SURFACE TEMPERATURE BESIDE A LONG GATE FINGER ON MONOCLINIC GALLIUM OXIDE

1. Premises and conventions

Crystal. β-Ga2O3 is monoclinic, with [010] as the unique axis. The transistor is built on the (-201) plane, and its gate finger runs along [010].

Axes. y runs along [010], x along [102], and z along the surface normal into the crystal. Both x and y lie in the surface: a direction [uvw] lies in the plane (hkl) when hu + kv + lw = 0, and here (-2)(1) + (0)(0) + (1)(2) = 0 for [102] and (-2)(0) + (0)(1) + (1)(0) = 0 for [010]. They are perpendicular because the unique axis is perpendicular to both other cell edges. The crystal fills z > 0.

Heat conduction. Fourier's law holds with a uniform, temperature-independent, symmetric tensor k:

q = −k ∇T.

Heat flows down the temperature gradient for every nonzero gradient, so k is positive definite. For the block in the xz plane this means

kxx > 0, kzz > 0, D = kxx kzz − kxz² > 0.

Define keff = √D, the positive root.

Source. The finger is first taken as a line at x = 0, z = 0. It releases the power P per unit length in y, steadily and uniformly. The finger and the crystal are infinitely long in y, and T does not depend on y. The rest of the surface is insulated, so all of P enters the crystal.

Regularity. T is twice continuously differentiable up to the surface, except at the source. With r the distance from the source and ℓ a fixed reference length, |T| ≤ A + B |ln(r/ℓ)| for some constants A and B. This admits a logarithm and excludes stronger sources at the line, as well as heat flows imposed from far away that make T grow as a power of r.

Claim. For two surface points at distances x1 and x2 from the line,

T(x1) − T(x2) = [P/(π keff)] ln(x2/x1), keff = √(kxx kzz − kxz²).

2. Reduction to the xz plane

A rotation by π about [010] is a symmetry of the crystal. It sends x to −x and z to −z and leaves y alone, so it reverses the signs of kxy and kyz. The tensor must stay the same, hence kxy = kyz = 0.

The element kxz keeps its sign under this rotation, because both of its indices change sign. Symmetry therefore does not remove it.

With ∂T/∂y = 0 the flux components are

qx = −(kxx ∂T/∂x + kxz ∂T/∂z),
qy = 0,
qz = −(kxz ∂T/∂x + kzz ∂T/∂z).

Steady state without volume heating requires ∂qx/∂x + ∂qz/∂z = 0. Since k is uniform and symmetric,

kxx ∂²T/∂x² + 2 kxz ∂²T/∂x∂z + kzz ∂²T/∂z² = 0 for z > 0. (1)

Insulation requires

kxz ∂T/∂x + kzz ∂T/∂z = 0 at z = 0, x ≠ 0. (2)

Condition (2) mixes the two derivatives. When kxz ≠ 0, a lateral gradient at the surface needs a normal gradient beside it to make the normal flux vanish.

3. Coordinates that remove the anisotropy

Seek new coordinates that leave surface positions unchanged:

u = x − σz, v = γz, with γ > 0. (3)

The first is a shear, the second a stretch in depth. At z = 0 they give u = x and v = 0. The half-space z > 0 becomes v > 0.

The chain rule gives

∂/∂x = ∂/∂u,
∂/∂z = −σ ∂/∂u + γ ∂/∂v.

Insert these in (1) and collect terms:

coefficient of ∂²T/∂u²: kxx − 2σ kxz + σ² kzz,
coefficient of ∂²T/∂u∂v: 2γ (kxz − σ kzz),
coefficient of ∂²T/∂v²: γ² kzz.

The mixed term vanishes for

σ = kxz/kzz.

The first coefficient is then kxx − kxz²/kzz = D/kzz. It equals the third for γ² = D/kzz², hence

γ = keff/kzz.

Equation (1) becomes (D/kzz)(∂²T/∂u² + ∂²T/∂v²) = 0. Since D/kzz > 0, this is Laplace's equation:

∂²T/∂u² + ∂²T/∂v² = 0 for v > 0. (4)

4. Flux in the new coordinates

Normal component. From the chain rule,

qz = −[kxz ∂T/∂u − σ kzz ∂T/∂u + γ kzz ∂T/∂v].

The first two terms cancel because σ kzz = kxz, and γ kzz = keff. Thus

qz = −keff ∂T/∂v. (5)

The insulation condition (2) is now ∂T/∂v = 0 at v = 0, u ≠ 0. The shear that removes the mixed derivative from the bulk equation also removes the lateral derivative from the boundary condition.

Lateral component. In the same way,

qx = −[(kxx − σ kxz) ∂T/∂u + γ kxz ∂T/∂v]
= −[(D/kzz) ∂T/∂u + (kxz keff/kzz) ∂T/∂v]. (6)

Heat through a curve. Take a curve in the xz plane that starts on the surface at positive x, passes through the crystal and ends on the surface at negative x. Its normal element pointing away from the source is (dz, −dx), so the heat crossing it per unit length in y is the integral of qx dz − qz dx.

From (3), dz = (kzz/keff) dv and dx = du + (kxz/keff) dv. With (5) and (6),

qx dz = −(keff ∂T/∂u + kxz ∂T/∂v) dv,
qz dx = −keff ∂T/∂v du − kxz ∂T/∂v dv.

The terms in kxz cancel in the difference:

qx dz − qz dx = keff (−∂T/∂u dv + ∂T/∂v du). (7)

The right side is the heat crossing the mapped curve in an isotropic medium of conductivity keff. The power P therefore carries over without a further factor. The original problem has become an isotropic half-space of conductivity keff, with the same line power and the same surface positions.

5. Solution of the isotropic problem

Use polar coordinates u = ρ cos φ, v = ρ sin φ, with 0 ≤ φ ≤ π in the crystal. The ratio ρ/r depends on direction alone, and it is continuous and positive, so it lies between two positive constants. The logarithmic bound on T thus holds in ρ as well, with other constants.

Reflection. Extend T to v < 0 by T(u, −v) = T(u, v). At v = 0, u ≠ 0 the derivative ∂T/∂v is zero, and so is its derivative along u. The second derivatives of the extended function therefore join continuously. Laplace's equation holds in the whole uv plane except at the origin.

Angular expansion. The extended T is even and 2π-periodic in φ:

T = c0(ρ) + Σ cn(ρ) cos nφ, n = 1, 2, 3, ...

Multiply Laplace's equation by cos nφ, integrate over a full period and integrate by parts twice in φ. This gives

cn″ + cn′/ρ − n² cn/ρ² = 0.

For n ≥ 1 the solutions are cn = an (ρ/ℓ)ⁿ + bn (ρ/ℓ)⁻ⁿ. Each cn is an angular average of T times a bounded function, so it obeys a logarithmic bound too. Letting ρ → ∞ forces an = 0; letting ρ → 0 forces bn = 0.

For n = 0 the solution is c0 = a + b ln(ρ/ℓ). Hence

T = a + b ln(ρ/ℓ). (8)

Power. Apply (7) to the half-circle of radius ρ, traversed from φ = 0 to φ = π. There du = −ρ sin φ dφ and dv = ρ cos φ dφ, so the integrand is −keff (∂T/∂ρ) ρ dφ. With ∂T/∂ρ = b/ρ,

P = −π keff b, so b = −P/(π keff).

The angle π, rather than 2π, appears because the heat enters a half-space. The temperature is

T = a − [P/(π keff)] ln(ρ/ℓ). (9)

The constant a is not fixed by the source. It drops out of every temperature difference, as does ℓ.

6. Result on the surface

At z = 0, ρ = |x|. For two surface points at distances x1 and x2,

T(x1) − T(x2) = [P/(π keff)] ln(x2/x1), keff = √(kxx kzz − kxz²). (10)

This is the claim. The two points may lie on the same side of the finger or on opposite sides, because the surface temperature depends on |x|.

Each factor e in distance lowers the surface temperature by P/(π keff). Surface temperatures at known distances and known P therefore determine keff, but not kxx, kzz and kxz separately: all tensors with the same D give the same differences.

7. Verification in the original coordinates

Write out ρ² from (3):

ρ² = x² − 2(kxz/kzz) xz + [(kxz² + D)/kzz²] z² = S/kzz,
S = kzz x² − 2 kxz xz + kxx z².

Then T = a − [P/(2π keff)] ln[S/(kzz ℓ²)]. The gradient of S is

∂S/∂x = 2(kzz x − kxz z), ∂S/∂z = 2(kxx z − kxz x).

Multiplication by the tensor gives

kxx ∂S/∂x + kxz ∂S/∂z = 2Dx,
kxz ∂S/∂x + kzz ∂S/∂z = 2Dz.

The cross terms cancel in both lines. Since D/keff = keff, the flux is

qx = P keff x/(π S), qz = P keff z/(π S). (11)

The heat flows straight away from the line, even though the isotherms S = constant are arcs of ellipses whose axes are tilted when kxz ≠ 0.

Three checks follow.

a) On the surface z = 0, so qz = 0 for x ≠ 0. The insulation condition holds.

b) S is homogeneous of degree 2, so x ∂S/∂x + z ∂S/∂z = 2S. The divergence of (x, z)/S is 2/S − 2S/S² = 0. Heat is conserved.

c) Put x = r cos θ, z = r sin θ. The power through a half-circle is

(P keff/π) ∫ dθ/(kzz cos² θ − 2 kxz sin θ cos θ + kxx sin² θ), θ from 0 to π.

The integral equals π/keff, which returns P.

8. Where the off-diagonal element shows

Below the surface. At fixed depth z, ρ² = (x − σz)² + γ²z² is smallest at x = σz. The hottest point at that depth is displaced from the finger by

x = (kxz/kzz) z.

The surface profile is even in x; the profile at depth is even about this displaced point.

Division of the heat. By (7) the heat leaving the source is spread uniformly over the mapped angle φ. The line x = 0, z > 0 maps to u = −σz, v = γz, which lies at the angle φ = π/2 + arctan(kxz/keff). The fraction of P that flows into the quadrant x > 0 is therefore

f = 1/2 + (1/π) arctan(kxz/keff). (12)

Reversing the x axis changes the sign of kxz and turns f into 1 − f. It leaves keff unchanged.

Omission of kxz. Replacing keff by √(kxx kzz) multiplies the temperature difference by

√[1 − kxz²/(kxx kzz)]. (13)

This factor is below 1 for kxz ≠ 0, so the omission underestimates the difference for either sign of kxz.

9. Principal values and choice of surface

Let k1 and k2 be the principal conductivities in the plane normal to [010], and let x make the angle ψ with the first principal axis. Then

kxx = k1 cos² ψ + k2 sin² ψ,
kzz = k1 sin² ψ + k2 cos² ψ,
kxz² = (k1 − k2)² sin² ψ cos² ψ.

Multiplication gives

kxx kzz = k1 k2 + (k1 − k2)² sin² ψ cos² ψ.

Subtracting kxz² leaves

keff = √(k1 k2). (14)

The angle has dropped out. Under the same premises, every surface that contains [010] gives a finger along [010] the same keff. For k1 ≠ k2 the element kxz depends on ψ, and so do the fraction f and the displacement (kxz/kzz) z of the hottest point at depth z.

10. Finger of finite width

Let the finger occupy |x| < w/2 and release P uniformly over its width. Equation (1) and its boundary condition are linear, so the line solutions add. On the surface,

T(x) = a − [P/(π keff w)] ∫ ln(|x − s|/ℓ) ds, s from −w/2 to w/2.

Take a point outside the finger, set η = 2x/w > 1 and substitute s = wt/2. The drop from the finger's centre to x is

T(0) − T(x) = [P/(π keff)] G(η),
G(η) = ½ ∫ ln(η − t) dt − ½ ∫ ln|t| dt, t from −1 to 1.

The first term is ½[(η + 1) ln(η + 1) − (η − 1) ln(η − 1)] − 1. The second integral, with its factor ½, is −1. Therefore

G(η) = ½[(η + 1) ln(η + 1) − (η − 1) ln(η − 1)]. (15)

To compare with the line source, write ln(η − t) = ln η + ln(1 − t/η) and expand the last logarithm in powers of t/η. Odd powers integrate to zero, and

G(η) = ln η + 1 − Σ 1/[2n(2n + 1) η²ⁿ], n = 1, 2, 3, ... (16)

For two points outside the finger, with x1 < x2, the difference is [P/(π keff)][G(η2) − G(η1)]. The constant 1 cancels and ln(η2/η1) = ln(x2/x1), which is the line result. The remaining sum is positive because η1 < η2, so the finite width raises the difference above (10).

The same keff governs both the line and the strip. The width enters through η, and the anisotropy through keff.

11. Numerical illustration

Consider a model (-201) β-Ga2O3 transistor with its finger along [010]. Its conductivity components are assumed: kxx = 12 W/(m K), kzz = 20 W/(m K) and kxz = 4 W/(m K). The results below are those of this model.

The finger releases P = 500 W/m. The surface points lie at x1 = 2 µm and x2 = 50 µm from its centre line.

Effective conductivity:

keff = √(kxx kzz − kxz²) = 15.0 W/(m K).

Temperature drop for each factor e in distance:

P/(π keff) = 10.6 K.

Temperature difference from (10):

T(x1) − T(x2) = 34.2 K.

Leaving out kxz would give 33.1 K, which is lower by 3.4 percent.

The error from leaving out kxz is small at the model value but grows increasingly fast with |kxz|, equally for both signs. The curves show the line-source difference T(x1) − T(x2) against kxz, from (10) and with kxz left out of keff. Held fixed are kxx = 12 W/(m K), kzz = 20 W/(m K), P = 500 W/m, x1 = 2 µm and x2 = 50 µm.

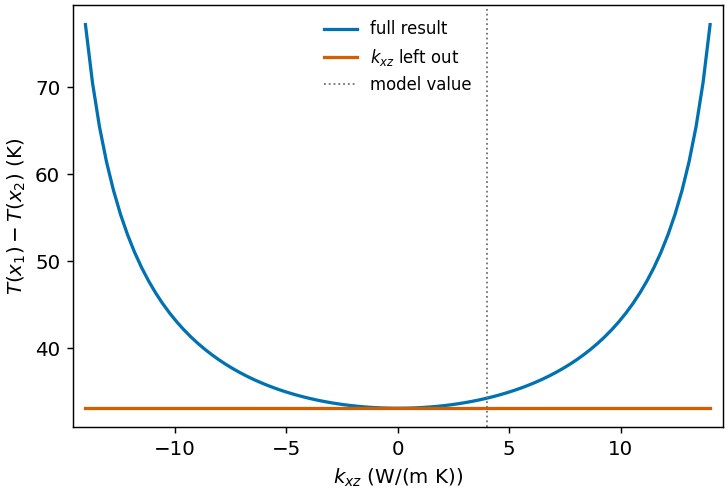

For a finger of width w = 1 µm, equation (15) changes the difference between the same two points to 34.34 K, compared with 34.23 K for the line. The drop from the centre of this finger to x2 is 59.6 K.

By (12), the fraction of the line source's heat that flows into the quadrant x > 0 is 0.583, while the surface temperatures at x and −x remain equal.